Band mass and the thermoelectric quality factor

An n-type semiconductor film serves as the model leg of an on-chip thermoelectric generator at 800 K. Can a heavier band mass raise its best figure of merit zT?

Model and conventions

The film has N_v equivalent parabolic valleys. Electrons scatter within their valley from long-wavelength longitudinal acoustic phonons, elastically and with phonon number k_BT/ħω. The reduced Fermi level η = (E_F − E_c)/(k_BT) is set by doping, e is the positive elementary charge, and S is the magnitude of the Seebeck coefficient. With F_j(η) = ∫₀^∞ x^j/(1 + exp(x − η)) dx:

σ = σ_E0 F₀, where F₀ = ln(1 + exp η)
S = (k_B/e)(2F₁/F₀ − η)
L = (k_B/e)²[3F₂/F₀ − (2F₁/F₀)²]
zT = S²σT/(κ_L + LσT) = S²/[L + (k_B/e)²/(B F₀)]
B = (k_B/e)² σ_E0 T/κ_L

S and L depend on η alone. Where S ≠ 0, a larger B shrinks the denominator and raises zT at each η, so the maximum over η rises too. That maximum is a function of B alone.

The assumed parameters are N_v = 4, longitudinal elastic constant C_l = 150 GPa, deformation potential Ξ = 15 eV and lattice thermal conductivity κ_L = 2 W/(m K). The valleys are assumed isotropic, with band mass m_b raised from 0.5 to 1.0 electron masses. The other parameters stay fixed, and η is optimised anew for each mass.

Wrong attempt (its conclusion is false)

1. For η ≪ 0 the electron density is n = N_c exp η, with N_c = 2N_v(m_b k_BT/2πħ²)^(3/2).
2. In the same limit σ = σ_E0 exp η = neμ₀, so σ_E0 = eμ₀N_c.
3. Therefore B = (k_B²/e) μ₀N_cT/κ_L.
4. The mobility μ₀ keeps its light-band value, 52.9 cm²/(V s), so B ∝ m_b^(3/2).
5. B rises from 0.389 to 1.10, and the maximum zT rises from 1.00 to 2.02. The heavy band wins.

The symptom

Acoustic-phonon scattering gives σ_E0 = 2ħC_lN_ve²/(3πm_IΞ²), as derived below, where m_I is the inertial mass, here equal to m_b. Inserting the attempt's heavy-band σ_E0 and solving for Ξ gives 6.31 eV. But Ξ was fixed at 15 eV. The attempt has weakened the scattering without saying so.

The faulty line

Line 4 is at fault. Lines 1 to 3 hold, but μ₀ is not independent of the mass: a heavier band offers more final states for scattering, and its electrons respond less to the field.

The mended derivation

Let m_b be the geometric mean of the three principal masses of a valley, and let 3/m_I = 1/m₁ + 1/m₂ + 1/m₃. Per valley, with both spins, the density of states is

g(E) = (2m_b)^(3/2) E^(1/2)/(2π²ħ³).

Absorption and emission together give a squared matrix element Ξ²k_BT/(C_lV) in a volume V. Spin is conserved, so the final density of states is Vg/2. Fermi's golden rule then gives

1/τ = (2π/ħ) · Ξ²k_BT/C_l · g/2 = πΞ²k_BT g(E)/(ħC_l).

This scattering has no preferred final direction, so τ is also the momentum relaxation time. The product τg contains no mass:

τg = ħC_l/(πΞ²k_BT).

Averaged over a constant-energy surface and the three axes, the squared velocity component is 2E/(3m_I). With f the Fermi function,

σ = N_ve² ∫₀^∞ (2E/3m_I) τg (−df/dE) dE.

Since ∫₀^∞ E(−df/dE) dE = k_BT F₀, it follows that

σ_E0 = 2ħC_lN_ve²/(3πm_IΞ²)
B = 2k_B²ħC_lN_vT/(3πm_IΞ²κ_L).

Dividing σ_E0 by eN_c gives the mobility missing from line 4:

μ₀ = 2(2π)^(1/2) eħ⁴C_l/[3 m_I m_b^(3/2) Ξ²(k_BT)^(3/2)].

The factor m_b^(−3/2) cancels the m_b^(3/2) in N_c. What remains is B ∝ N_v/m_I.

The cancellation of m_b^(3/2) reverses the trend of the maximum zT, plotted here against the isotropic band mass at 800 K, with N_v, C_l, Ξ and κ_L fixed and η optimised at each mass. With μ₀ held at its light-band value, as in line 4, the maximum rises with mass; with the mended μ₀ it falls. The two curves agree only at the light-band mass, where they start.

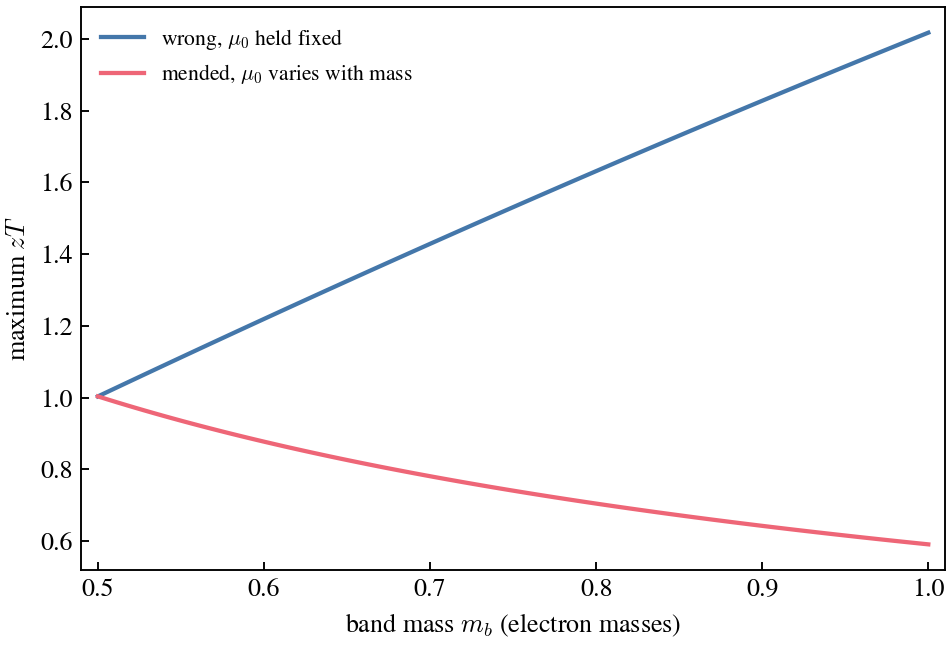

The size of the error

For the heavy band, μ₀ falls to 9.35 cm²/(V s).

Quantity | Light band | Heavy, wrong | Heavy, mended
B | 0.389 | 1.10 | 0.195
Maximum zT | 1.00 | 2.02 | 0.591
η at maximum | -0.55 | -1.16 | -0.20

The attempt overstates the heavy-band B by the factor (mass ratio)^(5/2) = 5.66, and the maximum zT by a factor of 3.42. It promises a gain of 101 percent in maximum zT, where the model gives a loss of 41.1 percent.

Under these premises, a design should seek a small inertial mass and many valleys. A larger density-of-states mass helps when it comes from a larger N_v at fixed m_I, Ξ, C_l and κ_L, and not when it comes from a heavier isotropic valley.